# Adatom exchange between the top of a Ge line and its side facets

## Problem

I consider a model of a germanium line growing out of a long mask window. The line runs along $[01\bar{1}]$. Its top is a (100) plane of width $2a$ = 100 nm. The side facets are $(111)$ and $(1\bar{1}\bar{1})$, each inclined to the top by the angle $\theta$ with $\cos\theta = 1/\sqrt{3}$, that is $\theta$ = 54.7°.

I count germanium by the volume that it occupies in the solid. Supply and growth rates are then velocities, the adatom density $n$ is a length (volume per area), and a current per unit length of line has the unit nm²/s. The gas supplies adatoms at $F$ = 0.05 nm/s, the same per unit of actual surface area on the top and on the facets.

I take three assumed parameters: an incorporation length $L_1$ = 60 nm on the top, an incorporation length $L_2$ = 300 nm on the facets, and a surface diffusivity $D$ = 10⁶ nm²/s on both. All numerical results below belong to the model with these assumed values. My premises are:

1. Adatoms do not desorb. On plane $i$ they enter the crystal after a mean time $\tau_i$, independent of $n$. The local growth rate along the normal is $R_i = n_i/\tau_i$, and the incorporation length is defined by $L_i = \sqrt{D\tau_i}$.
2. The adatom density and the adatom current are continuous at the two edges where the top meets the facets.
3. The line is uniform along its length and mirror symmetric about its centre. I hold its shape fixed, with flat planes, while solving for the stationary density.
4. The facets are long, which means semi-infinite, except in part (d).

I want to find:

**(a)** the mean growth rate of the top, as a formula and as a number;

**(b)** the local rates at the centre of the top and on both sides of an edge, and the origin of the material that the top incorporates;

**(c)** the dependence of the mean rate on the top width, and the width at which the mean rate is $2F$;

**(d)** the mean rate for facets of slant length 60 nm and 300 nm with no current across their foot, and the slant length at which the excess over $F$ comes within 5 % of its long-facet value;

**(e)** the velocity with which the edges move, and how far they move while the adatom density settles.

## Solution

### (a) Mean rate of the top

I measure $x$ across the top from its centre, so that the edges lie at $x=\pm a$, and $s$ down the right-hand facet from its edge. By symmetry it is enough to treat the right half. The diffusion current in the direction of increasing $x$ or $s$ is $-Dn'$, where the prime is the derivative along the surface. In the stationary state diffusion, supply and incorporation balance on each plane:

$$
D\,n_i'' + F - \frac{n_i}{\tau_i} = 0, \qquad i = 1, 2. \tag{1}
$$

A plane without neighbours would carry the uniform density $F\tau_i$ and grow at $F$, whatever its $\tau_i$. With my data the two times are

$\tau_1 = L_1^2/D$ = 0.00360 s and $\tau_2 = L_2^2/D$ = 0.0900 s,

so the uncoupled densities are $F\tau_1$ = 1.80 × 10⁻⁴ nm and $F\tau_2$ = 0.00450 nm. They differ, and continuity at the edge therefore requires a non-uniform density and a current.

I call $J$ the current that crosses one edge, counted positive from the facet onto the top. It runs towards decreasing $x$ and $s$, so continuity of the current reads

$$
D\,n_1'(a) = D\,n_2'(0) = J. \tag{2}
$$

The homogeneous solutions of (1) are exponentials with decay length $L_i$. On the top I need the even combination, $\cosh(x/L_1)$. On the facet I need the one that stays bounded, $e^{-s/L_2}$. Condition (2) fixes both amplitudes in terms of $J$:

$$
n_1(x) = F\tau_1 + \frac{J L_1}{D}\,\frac{\cosh(x/L_1)}{\sinh(a/L_1)}, \qquad
n_2(s) = F\tau_2 - \frac{J L_2}{D}\,e^{-s/L_2}. \tag{3}
$$

The remaining condition is $n_1(a)=n_2(0)$. I multiply it by $D$ and use $D\tau_i=L_i^2$:

$$
F L_1^2 + J L_1\coth(a/L_1) = F L_2^2 - J L_2 .
$$

Solving for the current gives

$$
J = F\ell, \qquad \ell = \frac{L_2^2-L_1^2}{S}, \qquad S = L_1\coth(a/L_1)+L_2 . \tag{4}
$$

I call $\ell$ the collection length, because $J$ equals the supply falling on a strip of width $\ell$.

For the mean rate $\bar R_1$ of the top I integrate (1) from $x=0$ to $x=a$. The diffusion term gives $Dn_1'(a)-Dn_1'(0)=J$, so that $J + Fa = a\bar R_1$. With (4) this is

$$
\boxed{\;\bar R_1 = F\left(1+\frac{\ell}{a}\right) = F\left[1+\frac{L_2^2-L_1^2}{a\,\bigl(L_1\coth(a/L_1)+L_2\bigr)}\right]\;} \tag{5}
$$

Equation (5) holds under premises 1 to 4 with equal $F$ and equal $D$ on both planes. Since $S$ is positive, the top gains material when $L_2>L_1$, loses it when $L_2<L_1$, and grows at $F$ when the lengths are equal. At given $L_1$ and $L_2$ the diffusivity drops out of the rate.

Now I insert the data. The half-width is $a$ = 50 nm, so $a/L_1$ = 0.833 and $\coth(a/L_1)$ = 1.466. Then

- $S$ = 87.9 nm + 300 nm = 387.9 nm,
- $\ell$ = (86400 nm²)/(387.9 nm) = 222.7 nm,
- $J$ = (0.05 nm/s)(222.7 nm) = 11.1 nm²/s,
- $\bar R_1/F$ = 1 + (222.7 nm)/(50 nm) = 5.45.

**The top grows at a mean rate of 0.273 nm/s, which is 5.45 times the supply.**

### (b) Local rates and material balance

Dividing the densities (3) by their incorporation times gives the local rates:

$$
R_1(x) = F\left[1+\frac{\ell}{L_1}\,\frac{\cosh(x/L_1)}{\sinh(a/L_1)}\right], \qquad
R_2(s) = F\left[1-\frac{\ell}{L_2}\,e^{-s/L_2}\right]. \tag{6}
$$

From (4), $\ell<L_2^2/L_2=L_2$, so the facet rate stays positive all the way to the edge. With $\ell/L_1$ = 3.71 and $\ell/L_2$ = 0.742 I obtain:

| Position | Rate divided by $F$ | Rate (nm/s) |
|---|---|---|
| Top, centre | 4.98 | 0.249 |
| Top, at the edge | 6.44 | 0.322 |
| Facet, at the edge | 0.258 | 0.0129 |
| Facet, far from the edge | 1 | 0.05 |

The density at the edge is $n_e=\tau_1R_1(a)=\tau_2R_2(0)$ = 0.00116 nm, between the two uncoupled densities. The same density is incorporated with different times on the two sides, so the rate jumps there by the factor

$$
\frac{R_1(a)}{R_2(0)}=\frac{\tau_2}{\tau_1}=\frac{L_2^2}{L_1^2}, \tag{7}
$$

which is 25 here.

Across the top the rate rises from the centre to the edges. Using $(\cosh u-1)/\sinh u=\tanh(u/2)$ in (6), I find

$$
R_1(a)-R_1(0)=F\,\frac{\ell}{L_1}\tanh\frac{a}{2L_1}.
$$

This difference is 0.0731 nm/s, or 26.8 % of the mean rate. An initially flat top therefore begins to develop raised rims in this model, and (5) gives the mean rate at the instant when it is flat.

To trace the extra material I integrate the shortfall of growth along one facet:

$$
\int_0^\infty \bigl[F-R_2(s)\bigr]\,ds = \frac{F\ell}{L_2}\int_0^\infty e^{-s/L_2}\,ds = F\ell = J .
$$

Each facet thus loses what it delivers to the top. Per unit length of line, the top receives $2aF$ = 5 nm²/s from the gas and $2J$ = 22.3 nm²/s from the two facets. The net transfer from the facets makes up the fraction $\ell/(a+\ell)$ = 81.7 % of its growth.

### (c) Dependence on the top width

With $u=a/L_1$ the denominator in (5) is $L_1^2\,u\coth u+aL_2$. Both terms increase with $a$, the first because

$$
\frac{d}{du}(u\coth u)=\frac{\sinh 2u-2u}{2\sinh^2u}>0 .
$$

For $L_2>L_1$ the mean rate therefore falls monotonically as the top widens.

For $a\to0$, $u\coth u$ tends to 1 and the denominator tends to $L_1^2$. Hence

$$
\bar R_1\to F\,\frac{L_2^2}{L_1^2}.
$$

In this limit $J$ vanishes, and the top incorporates adatoms at the undisturbed facet density $F\tau_2$. The limiting rate, 1.25 nm/s, is an upper bound for all widths.

For $a\gg L_1$ the hyperbolic cotangent tends to 1, and (4) gives $\ell\to L_2-L_1$ = 240 nm. Each edge then delivers a fixed current, which is spread over a growing area:

$$
\bar R_1\simeq F\left(1+\frac{L_2-L_1}{a}\right).
$$

Between the limits I evaluate (4) and (5) in full:

| Top width $2a$ (nm) | $\ell$ (nm) | $\bar R_1/F$ | $\bar R_1$ (nm/s) |
|---|---|---|---|
| 20 | 130 | 14.0 | 0.701 |
| 100 | 223 | 5.45 | 0.273 |
| 500 | 240 | 1.96 | 0.0980 |
| 2000 | 240 | 1.24 | 0.0620 |

The mean rate equals $2F$ when $\ell=a$, that is when

$$
u\left(\coth u+\frac{L_2}{L_1}\right)=\frac{L_2^2}{L_1^2}-1 .
$$

The left side increases with $u$, so the root is unique. Numerically it is $u$ = 4.00, which gives **a top width of 480 nm**. This agrees with the wide-top value $2(L_2-L_1)$ to better than one part in a thousand. Narrower tops grow at more than twice the supply.

The mean rate falls steadily from its narrow-top limit of 25 times the supply towards $F$, passing $2F$ at a width of 480 nm. The figure shows this with (5) plotted against the top width on logarithmic axes, for long facets with $L_1$ = 60 nm and $L_2$ = 300 nm. The wide-top form $1+(L_2-L_1)/a$ follows the full result closely once $a$ exceeds $L_1$, but for narrow tops it overshoots the upper bound.

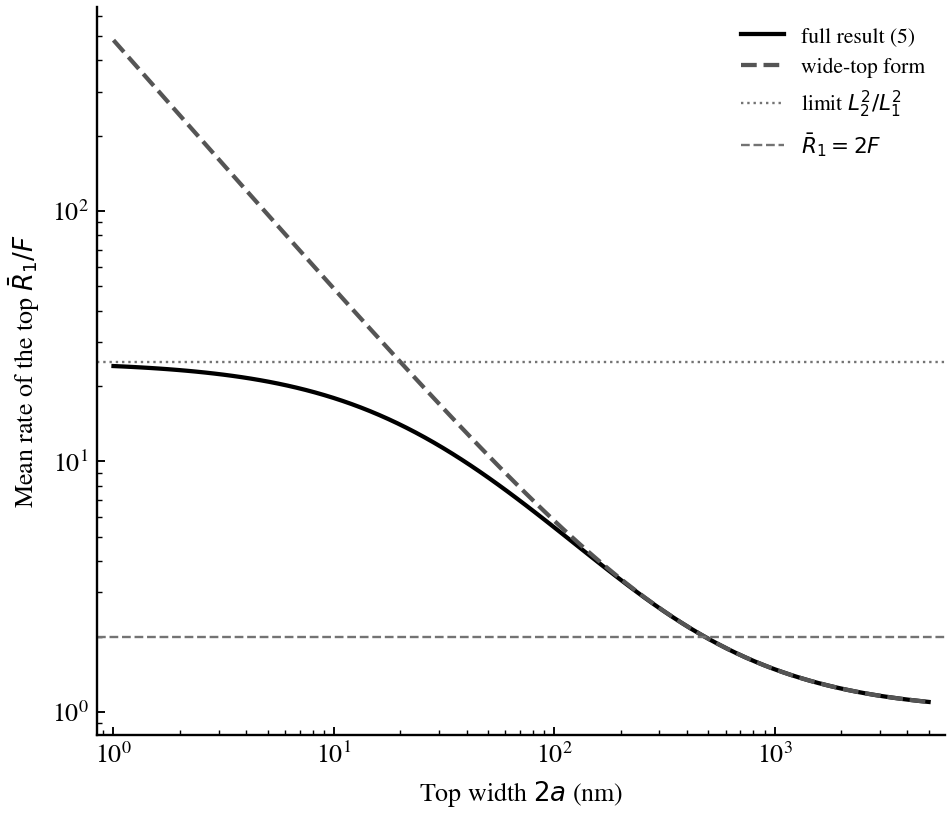

### (d) Facets of finite length

I now end each facet at $s=b$, where it meets the mask. I take the mask neither to supply nor to remove adatoms, so $n_2'(b)=0$. The solution of (1) that satisfies this condition and (2) is

$$
n_2(s)=F\tau_2-\frac{JL_2}{D}\,\frac{\cosh\bigl((b-s)/L_2\bigr)}{\sinh(b/L_2)} .
$$

At the edge, the term $JL_2$ of the matching condition becomes $JL_2\coth(b/L_2)$. The solution on the top keeps its form, so

$$
\ell_b=\frac{L_2^2-L_1^2}{L_1\coth(a/L_1)+L_2\coth(b/L_2)}, \qquad
\bar R_1=F\left(1+\frac{\ell_b}{a}\right). \tag{8}
$$

For $b\to\infty$ this returns (5). Dropping the two terms that contain $L_1$ enlarges the fraction, which shows that $\ell_b<L_2\tanh(b/L_2)<b$: a facet delivers less than the supply that lands on it. Equation (8) gives:

| Slant length $b$ (nm) | $\ell_b$ (nm) | $\bar R_1/F$ | $\bar R_1$ (nm/s) |
|---|---|---|---|
| 60 | 53.7 | 2.07 | 0.104 |
| 300 | 179 | 4.59 | 0.229 |
| $\infty$ | 223 | 5.45 | 0.273 |

The excess $\bar R_1-F$ is proportional to $\ell_b$, which rises monotonically with $b$. It falls short of the long-facet value by a fraction $\varepsilon$ when $\ell_b=(1-\varepsilon)\ell$. The denominator of (8) must then equal $S/(1-\varepsilon)$, or

$$
\coth\frac{b}{L_2}-1=\frac{\varepsilon S}{(1-\varepsilon)L_2}.
$$

With $\coth y-1=2/(e^{2y}-1)$ I solve for the slant length:

$$
b_\varepsilon=\frac{L_2}{2}\,\ln\left[1+\frac{2(1-\varepsilon)L_2}{\varepsilon S}\right]. \tag{9}
$$

For $\varepsilon$ = 5 % the argument of the logarithm is 30.4, and **the required slant length is 512 nm**, or 1.71 times $L_2$. The base of such a line is $2(a+b_\varepsilon\cos\theta)$ = 691 nm wide. Both finite facets in the table are shorter than $b_\varepsilon$, so at this tolerance they require (8) in place of (5).

### (e) Motion of the edges

I return to long facets. Let $z$ be the height along the top normal. Near the right-hand edge the top is the plane $z=h$ and the facet is the plane $x\sin\theta+z\cos\theta=d$. The edge lies on both, so $a\sin\theta+h\cos\theta=d$. At the instant considered the two planes advance there at the local rates, $\dot h=R_1(a)$ and $\dot d=R_2(0)$. Differentiating with respect to time and using (7), I get

$$
\dot a=\frac{R_2(0)-R_1(a)\cos\theta}{\sin\theta}
=\frac{R_1(a)}{\sin\theta}\left(\frac{L_1^2}{L_2^2}-\cos\theta\right). \tag{10}
$$

The top narrows when $L_1^2/L_2^2<\cos\theta$, which for these planes means $L_2/L_1>3^{1/4}$ = 1.32. My ratio is 5, so the top narrows. With $R_1(a)$ = 0.322 nm/s, **each edge moves inward at 0.212 nm/s**.

To bound the settling time I let $\delta$ be a square-integrable deviation from the stationary density on the fixed shape. It obeys $\partial_t\delta=D\delta''-\delta/\tau_i$. I multiply by $\delta$ and integrate by parts along the whole cross-section, with arc length $\xi$. The boundary terms at the edges cancel by premise 2, and since $\tau_1<\tau_2$,

$$
\frac{d}{dt}\int\delta^2\,d\xi=-2D\int\delta'^{\,2}\,d\xi-2\int\frac{\delta^2}{\tau_i}\,d\xi\le-\frac{2}{\tau_2}\int\delta^2\,d\xi .
$$

The norm $\left(\int\delta^2\,d\xi\right)^{1/2}$ therefore decays at least as fast as $e^{-t/\tau_2}$, with $\tau_2$ = 0.0900 s for the assumed diffusivity. During one such time an edge moves inward by $|\dot a|\,\tau_2$ = 0.0191 nm and upward by $R_1(a)\,\tau_2$ = 0.0290 nm. Both displacements are less than a thousandth of $a$, the smallest of the three lengths $a$, $L_1$ and $L_2$ that enter (5).